Cation–anion asymmetry of K⁺ and Cl⁻ hydration: which part comes from the zero of the Ewald potential?

QUESTION

I am charging one ion at a time in a periodic box of rigid three-site water, and I want to compare K⁺ with Cl⁻. The electrostatics use Ewald summation with the k = 0 term omitted (conducting boundary) and a uniform background that neutralises the ion. Each run has fixed particle number and fixed volume.

Box, the same for both ions:
• number of water molecules: Nₛ = 512
• cubic box edge: L = 2.49 nm

Water model, with the SPC/E charges and geometry as assumed parameters:
• charge on each hydrogen: q_H = +0.4238 e
• charge on the oxygen: −2q_H
• O–H distance: d = 0.1 nm
• H–O–H angle θ: tetrahedral, cos θ = −1/3

Charging free energies from 0 to the full ionic charge, chosen as readings for this example:
• K⁺: ΔF_E = −280 kJ/mol
• Cl⁻: ΔF_E = −370 kJ/mol

The finite-size terms for the periodic images of the ion are already included in these readings. What remains is the zero of the potential. I want it to lie in empty space outside water molecules whose orientations are random about their oxygen atoms.

(a) What potential does the Ewald convention assign to that empty space?
(b) What are the two charging free energies after the change of zero, and what happens to their difference?
(c) Is this the same shift as the one between summing over charges and summing over whole molecules?
(d) Does it matter that the oxygen is taken as the molecular centre?

ANSWER

The empty space sits at a positive Ewald potential, Φ = 0.848 V. Moving the zero there lowers the result for K⁺ and raises the one for Cl⁻ by the same amount, and this reverses the order of your two readings. Here is the derivation.

Conventions: e is the positive elementary charge, C = 1/(4πε₀), and q is the signed charge of the ion. The distance of charge qₐ from the molecular centre is rₐ, and

γ = Σₐ qₐ rₐ².

This is the trace of the second moment of the molecular charge.

1. The potential of one disordered molecule

Average a molecule over all orientations about its centre. Each charge qₐ becomes a spherical shell of radius rₐ. The potential of that shell is C qₐ/rₐ inside and C qₐ/r outside. Beyond the outermost shell the total is C Σₐ qₐ/r, which vanishes because the molecule is neutral.

Inside the molecule the potential does not vanish, and its volume integral is needed. Neutrality lets us subtract C qₐ/r from every shell potential without changing the sum. Each shell then contributes for r < rₐ alone:

∫ φ dV = Σₐ C qₐ ∫₀^rₐ (1/rₐ − 1/r) 4πr² dr
= Σₐ C qₐ · 4π (rₐ²/3 − rₐ²/2)
= −(2π/3) C γ.

For this water model γ is positive: the positive charge lies on the outside. The integrated potential is therefore negative, although the potential outside is zero.

2. What Ewald does to the zero

Put Nₛ such molecules into the periodic volume V = L³. With the potential zero in the empty space outside them, its average over the cell is

⟨φ⟩ = −(2π/3) C (Nₛ/V) γ.

The Ewald potential of the same charges obeys the same Poisson equation and is also periodic. The two potentials can therefore differ by no more than a constant. Omitting the k = 0 term makes the cell average of the Ewald potential zero, which fixes the constant:

φ_E = φ + Φ, with Φ = (2π/3) C (Nₛ/V) γ = Nₛ γ/(6ε₀V).

In the empty space φ = 0, so φ_E = +Φ there. This includes a cavity that no molecular charge reaches.

The same constant appears in Fourier space. The orientation-averaged charge of one molecule has the transform

Σₐ qₐ sin(k rₐ)/(k rₐ) = −k²γ/6 + terms of order k⁴.

Multiplying by 4πC/k² and letting k go to zero gives −(2π/3)Cγ. The k = 0 term of the potential is thus finite for these molecules, and leaving it out raises the potential by Φ.

3. From the potential to the charging free energy

Let λ run from 0 to 1 while the ion carries the charge λq. Measuring the potential from the empty space replaces φ_E by φ_E − Φ at the ion, so the energy becomes

U(λ) = U_E(λ) − λqΦ.

At fixed Nₛ and V the added term does not depend on any coordinate. It changes neither the forces nor the sampled distribution at a given λ. Thermodynamic integration then gives

ΔF = ∫₀¹ ⟨∂U/∂λ⟩ dλ = ΔF_E − qΦ.

The ion does orient the water around it, and that response is contained in the sampled part ΔF_E. The random orientations serve to define the reference region, whose potential is Φ.

4. Part (a): numbers for the offset

The number density of water in the cell is

Nₛ/V = 512/(2.49 nm)³ = 33.16 nm⁻³.

The oxygen is at the centre, so its rₐ is zero and the two hydrogens give all of γ:

γ = 2 q_H d² = 2 × 0.4238 e × (0.1 nm)² = 0.008476 e nm².

With e/ε₀ = 18.10 V nm, the offset is

Φ = (1/6) × 33.16 nm⁻³ × 0.008476 nm² × 18.10 V nm
= 0.848 V.

The lengths cancel and leave volts. For one mole of elementary charges,

N_A e Φ = 81.8 kJ/mol.

5. Part (b): the two ions

For K⁺, q = +e and the correction −qΦ is negative:

ΔF(K⁺) = −280 kJ/mol + (-81.8 kJ/mol)
= -361.8 kJ/mol.

For Cl⁻, q = −e and the correction is positive:

ΔF(Cl⁻) = −370 kJ/mol + 81.8 kJ/mol
= -288.2 kJ/mol.

Define the asymmetry as D = ΔF(K⁺) − ΔF(Cl⁻). The Ewald readings give

D_E = 90.0 kJ/mol,

so Cl⁻ has the more negative charging free energy. The change of zero subtracts 2N_A e Φ:

D = 90.0 kJ/mol − 163.6 kJ/mol
= -73.6 kJ/mol.

Now K⁺ has the more negative value. The reversal occurs because 2N_A e Φ is larger than D_E.

The sum of the two free energies stays at -650.0 kJ/mol, since the corrections +eΦ and −eΦ cancel. The choice of zero thus moves free energy between the cation and the anion and leaves the neutral pair unchanged.

6. Part (c): charges or whole molecules

Yes, it is the same shift when the water density at the cutoff is Nₛ/V. To see this, draw a sphere of radius R about the ion and compare two rules:

• Particle sum P: include each charge that lies within R.
• Molecule sum M: include all charges of each molecule whose centre lies within R.

The rules differ for molecules that straddle the cutoff. Let the molecular centres have uniform density n there, for every orientation. The water missing from the ion's cavity is well inside R, so it is missing from both sums alike. The difference P − M can therefore be computed as if the sphere were filled.

Under the particle rule, charges of type a fill a ball centred on the ion. Their potential at the ion is

C qₐ n ∫₀^R 4πr dr = 2π C qₐ n R².

Under the molecule rule, the centres fill that ball, and the charges of type a fill a ball displaced by rₐ. The ion is then at distance rₐ from the centre of a uniformly charged ball, where the potential is

2π C qₐ n (R² − rₐ²/3).

Subtract and sum over the charges of the molecule:

P − M = (2π/3) C n Σₐ qₐ rₐ² = (2π/3) C n γ.

The radius R has dropped out. With n = Nₛ/V this is Φ, so going from the particle sum to the molecule sum changes the potential by −Φ and the charging free energy by −qΦ.

The disordered liquid also shows which rule the Ewald zero matches. By step 1, each whole molecule that lies farther from the ion than its own radius contributes zero on average, so M = 0 and P = +Φ. Step 2 gave +Φ for the Ewald potential in the cavity as well.

7. Part (d): the molecular centre

It does matter, because water has a dipole moment p = Σₐ qₐ rₐ (here p and rₐ are vectors). Move the centre by a vector b. Then

γ′ = Σₐ qₐ |rₐ − b|² = γ − 2 b·p + b² Σₐ qₐ = γ − 2 b·p,

where the last term vanished by neutrality. The dipole points from the oxygen towards the hydrogens and has the magnitude

p = 2 q_H d cos(θ/2) = 0.0489 e nm.

As an example, shift the centre by b = 0.01 nm in that direction. The second moment falls to γ′ = 0.00750 e nm², and the offset becomes 0.750 V. The correction for K⁺ would then be -72.4 kJ/mol in place of -81.8 kJ/mol.

The two values belong to two different reference regions. In one, the orientations at the edge of the water are random for given oxygen positions; in the other, they are random for given positions of the shifted centre. Your question specifies the oxygen, so γ = 2q_H d² applies. In the molecule sum, the same point has to decide whether a molecule lies within R.

How far can the chosen centre move from the oxygen before the order of the two ions changes again? The plot shows both corrected charging free energies against the shift b towards the hydrogens, with the box, the water model and your two Ewald readings held fixed. K⁺ has the more negative value until the curves cross at b = 0.0390 nm, and beyond that Cl⁻ has it.

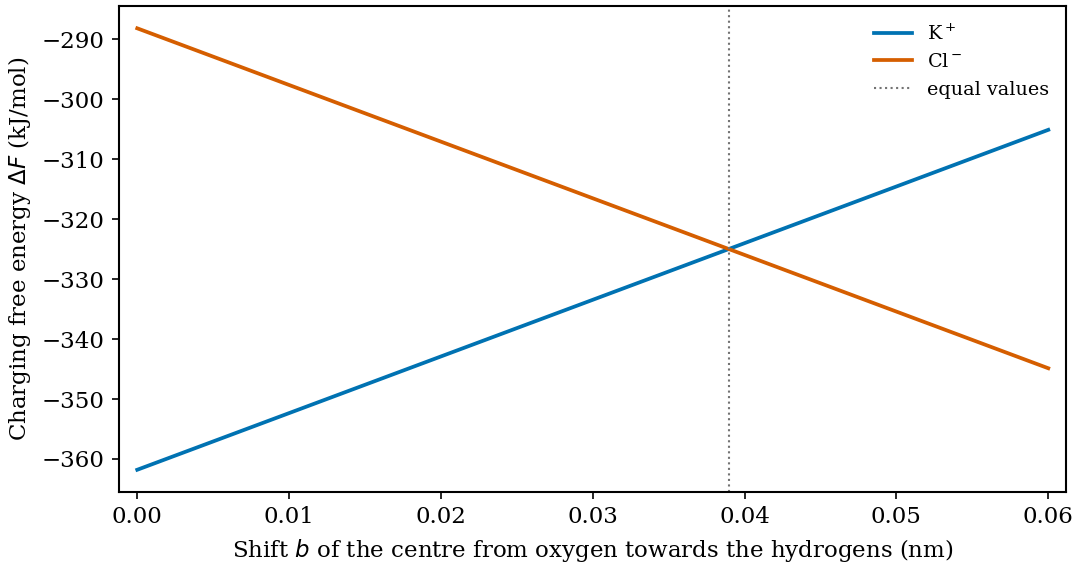

Result for the stated model and readings, with the zero of potential outside water disordered about its oxygen atoms:

Φ = 0.848 V
ΔF(K⁺) = -361.8 kJ/mol
ΔF(Cl⁻) = -288.2 kJ/mol
ΔF(K⁺) − ΔF(Cl⁻) = -73.6 kJ/mol